\section*{Body factor from the position of the channel centroid}

In a fully depleted p-channel film between a front gate and a back gate, the threshold voltage $V_t$ of the front gate depends on the back-gate voltage $V_b$. Both voltages are measured from the source. The body factor is defined as
\begin{equation}
r=-\frac{dV_t}{dV_b}.
\label{eq:def}
\end{equation}
The steps below express $r$ through the mean depth of the holes and show how it changes with back bias. At each prompt, write down your own answer before reading on.

\subsection*{Premises and conventions}

Depth $x$ runs from the front interface, $x=0$, to the interface with the buried oxide, $x=t_s$. The film has uniform composition and relative permittivity $\varepsilon_s$. The front oxide, of thickness $t_f$, and the buried oxide, of thickness $t_b$, share the relative permittivity $\varepsilon_{ox}$. The elementary charge $q$ is positive, and $\psi$ is the electrostatic potential.

\begin{enumerate}
\item The potential varies with depth alone. The drain is held at the source potential, so the hole quasi-Fermi level is the same throughout the film and is fixed by the source.
\item The film is undoped, and mobile charge is left out of Poisson's equation up to threshold. The oxides and interfaces carry no charge, and each gate is an equipotential.
\item The temperature $T$ is constant and the holes follow classical Boltzmann statistics, $p(x)=p_0\,e^{-q\psi(x)/kT}$, with $p_0$ independent of depth and bias.
\item Threshold is the front-gate voltage at which the hole density per area,
\begin{equation}
P=\int_0^{t_s}p(x)\,dx,
\label{eq:sheet}
\end{equation}
reaches a fixed value $P_t$.
\end{enumerate}

\subsection*{Step 1: the potential between the gates}

\textbf{Predict.} What shape does $\psi(x)$ have inside the film, and how does an oxide of different permittivity enter?

Without charge, Poisson's equation reduces to $\psi''=0$, so that
\begin{equation}
\psi(x)=\psi_0+g\,x,\qquad 0\le x\le t_s,
\label{eq:linear}
\end{equation}
where $\psi_0$ is the potential at the front interface and $g$ is the slope. The normal displacement is continuous at an uncharged interface. The slope in either oxide is therefore $g\,\varepsilon_s/\varepsilon_{ox}$, and the potential changes across the oxides by $g\lambda_f$ and $g\lambda_b$, where
\begin{equation}
\lambda_f=t_f\frac{\varepsilon_s}{\varepsilon_{ox}},\qquad
\lambda_b=t_b\frac{\varepsilon_s}{\varepsilon_{ox}} .
\label{eq:lambda}
\end{equation}
Each length is the thickness of film material that would carry the same potential drop as the oxide. Let the constants $\Phi_f$ and $\Phi_b$ contain the work-function offsets of the two gates. Following the potential from the film to each gate gives
\begin{align}
V_f-\Phi_f&=\psi_0-g\lambda_f, \label{eq:front}\\
V_b-\Phi_b&=\psi_0+g\,(t_s+\lambda_b). \label{eq:back}
\end{align}
The front gate thus acts as if it stood at $x=-\lambda_f$, and the back gate as if it stood at $x=t_s+\lambda_b$, on one straight potential line.

\subsection*{Step 2: stay at threshold}

Change $V_b$ slightly, and adjust $V_f$ so that $P$ stays equal to $P_t$. The line can shift by $d\psi_0$ and tilt by $dg$.

\textbf{Predict.} The holes redistribute when the line tilts. Does the movement of their mean depth add a separate term to the threshold condition?

Differentiate \eqref{eq:sheet}, using the Boltzmann law and \eqref{eq:linear}:
\begin{equation}
0=dP=-\frac{q}{kT}\int_0^{t_s}p(x)\,\bigl(d\psi_0+x\,dg\bigr)\,dx .
\label{eq:dP}
\end{equation}
Define the channel centroid as the mean depth of the holes,
\begin{equation}
\bar x=\frac{\int_0^{t_s}x\,p(x)\,dx}{\int_0^{t_s}p(x)\,dx}.
\label{eq:centroid}
\end{equation}
Division of \eqref{eq:dP} by $-qP/kT$ then leaves
\begin{equation}
d\psi_0+\bar x\,dg=0,
\qquad\text{so}\qquad
d\psi(x)=(x-\bar x)\,dg .
\label{eq:pivot}
\end{equation}
There is no separate term in $d\bar x$, because the integral in \eqref{eq:dP} already accounts for the change of $p$ at every depth. For an infinitesimal bias step at threshold, the potential line pivots about the present centroid. At the next step the pivot is the new centroid.

\subsection*{Step 3: read the pivot at the gates}

\textbf{Predict.} A straight line pivots at $\bar x$. What is the ratio of its displacements at the two gate positions?

Differentiate \eqref{eq:front} and \eqref{eq:back}, set $V_f=V_t$, and insert $d\psi_0=-\bar x\,dg$:
\begin{align}
dV_t&=-(\lambda_f+\bar x)\,dg, \label{eq:dVt}\\
dV_b&=(\lambda_b+t_s-\bar x)\,dg . \label{eq:dVb}
\end{align}
Since $0<\bar x<t_s$, both brackets are positive. Dividing and using \eqref{eq:def} gives the body factor:
\begin{equation}
\boxed{\,r=\frac{\lambda_f+\bar x}{\lambda_b+t_s-\bar x}
=\frac{t_f\,\varepsilon_s/\varepsilon_{ox}+\bar x}{t_b\,\varepsilon_s/\varepsilon_{ox}+t_s-\bar x}\,}
\label{eq:r}
\end{equation}
It is the ratio of the film-equivalent distances from the centroid to the front gate and to the back gate. The limits on $\bar x$ also bound $r$:
\begin{equation}
\frac{\lambda_f}{\lambda_b+t_s}<r<\frac{\lambda_f+t_s}{\lambda_b}.
\label{eq:bounds}
\end{equation}

\subsection*{Step 4: how back bias changes the body factor}

\textbf{Predict.} Must $V_b$ rise or fall to draw holes towards the buried oxide? Does $r$ then grow or shrink?

The factor $e^{-q\psi_0/kT}$ cancels in \eqref{eq:centroid}, so $\bar x$ depends on bias through $g$ alone, with weight $e^{-qgx/kT}$. The quotient rule gives
\begin{equation}
\frac{d\bar x}{dg}=-\frac{q}{kT}\left(\overline{x^2}-\bar x^{\,2}\right)
=-\frac{q\sigma^2}{kT},
\label{eq:variance}
\end{equation}
where the bar denotes the same hole-weighted mean and $\sigma^2>0$ is the variance of the hole depth. With \eqref{eq:dVb},
\begin{equation}
\frac{d\bar x}{dV_b}=-\frac{q\sigma^2}{kT\,(\lambda_b+t_s-\bar x)}<0 .
\label{eq:move}
\end{equation}
Lowering $V_b$ therefore moves the centroid towards the buried oxide. From \eqref{eq:r},
\begin{equation}
\frac{dr}{d\bar x}=\frac{\lambda_f+t_s+\lambda_b}{(\lambda_b+t_s-\bar x)^2}>0 ,
\label{eq:drdx}
\end{equation}
so $r$ grows during this motion. The product of the last two derivatives, with the sign from \eqref{eq:def}, is the curvature of the threshold curve:
\begin{equation}
\frac{d^2V_t}{dV_b^2}=-\frac{dr}{dV_b}
=\frac{q\sigma^2}{kT}\,
\frac{\lambda_f+t_s+\lambda_b}{(\lambda_b+t_s-\bar x)^3}>0 .
\label{eq:curv}
\end{equation}

\subsection*{Step 5: find the centroid at a given back bias}

Measure the tilt by the dimensionless number $s=-qgt_s/kT$. Positive $s$ means that the hole density increases towards the buried oxide.

\textbf{Predict.} Where is the centroid at $s=0$, and where does it go as $s$ becomes large?

With the weight $e^{sx/t_s}$, the integrals in \eqref{eq:centroid} give
\begin{equation}
\frac{\bar x}{t_s}=\frac{1}{1-e^{-s}}-\frac1s .
\label{eq:xs}
\end{equation}
The limit $s\to0$ is $1/2$, the middle of the film, and the limit $s\to\infty$ is $1$, the back interface.

The density per area is
\begin{equation}
P=p_0t_s\,e^{-q\psi_0/kT}\,\frac{e^s-1}{s}.
\label{eq:Ps}
\end{equation}
Let $\Delta$ denote a change from the threshold state with $s=0$, in which the potential is uniform across the film. Keeping $P=P_t$ requires
\begin{equation}
\Delta\psi_0=\frac{kT}{q}\ln\frac{e^s-1}{s}.
\label{eq:psi0}
\end{equation}
Insert this and $g=-skT/(qt_s)$ into \eqref{eq:front} and \eqref{eq:back}:
\begin{align}
\Delta V_t&=\frac{kT}{q}\left[\ln\frac{e^s-1}{s}+s\,\frac{\lambda_f}{t_s}\right], \label{eq:Vts}\\
\Delta V_b&=\frac{kT}{q}\left[\ln\frac{e^s-1}{s}-s\left(1+\frac{\lambda_b}{t_s}\right)\right]. \label{eq:Vbs}
\end{align}
The derivative of the logarithm with respect to $s$ is $\bar x/t_s$. Hence $-(dV_t/ds)/(dV_b/ds)$ reproduces \eqref{eq:r}. It also follows that $dV_b/ds<0$, so a given $\Delta V_b$ fixes one value of $s$.

\subsection*{Numerical illustration: a silicon-germanium film}

Take a p-channel silicon-germanium film of 6 nm with germanium fraction 0.3, at 300 K. The front oxide is 1 nm thick and the buried oxide 20 nm. The compiled static dielectric constants at 300 K are 11.7 for silicon and 16.2 for germanium (Ioffe Institute). Linear interpolation in the germanium fraction is an assumption of the model and gives the body permittivity $\varepsilon_s=$ 13.05. Both model oxides have an assumed relative permittivity of 3.9. The film-equivalent lengths are then $\lambda_f=$ 3.35 nm and $\lambda_b=$ 66.9 nm.

In the state with uniform potential, the centroid lies at 3 nm and \eqref{eq:r} gives $r=$ 0.0908. Using the silicon permittivity for the film would give 0.0952 at the same centroid, a larger value.

Now lower the back-gate voltage by 1 V from this state.

\textbf{Predict.} Will the threshold shift exceed the initial $r$ multiplied by the back-bias step?

Equation \eqref{eq:Vbs} gives $s=$ 3.36, and \eqref{eq:xs} and \eqref{eq:r} give the final state:

\begin{center}
\begin{tabular}{lcc}
\hline
State at threshold & $\bar x$ (nm) & $r$ \\
\hline
Uniform potential & 3 & 0.0908 \\
Back gate lowered by 1 V & 4.43 & 0.114 \\
\hline
\end{tabular}
\end{center}

By \eqref{eq:Vts} the threshold voltage rises by 103 mV. The initial body factor held constant would give 90.8 mV, and the final one 114 mV. The shift lies between these values because $r$ grows throughout the step, as the holes move towards the buried oxide.

Back-gate lowering $-\Delta V_b$, measured from the uniform-potential state, is the variable against which the body factor at threshold is plotted, for the same 6 nm film with germanium fraction 0.3, front and buried oxides of 1 nm and 20 nm with relative permittivity 3.9, and a temperature of 300 K. The curve climbs from near the uniform-potential value 0.0908 and flattens below the upper bound 0.140 from \eqref{eq:bounds}, which corresponds to all holes lying at the back interface.

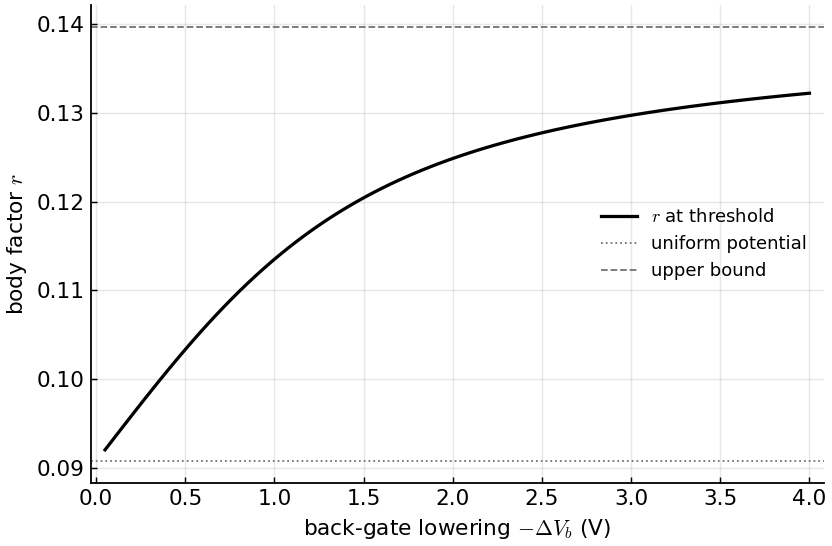

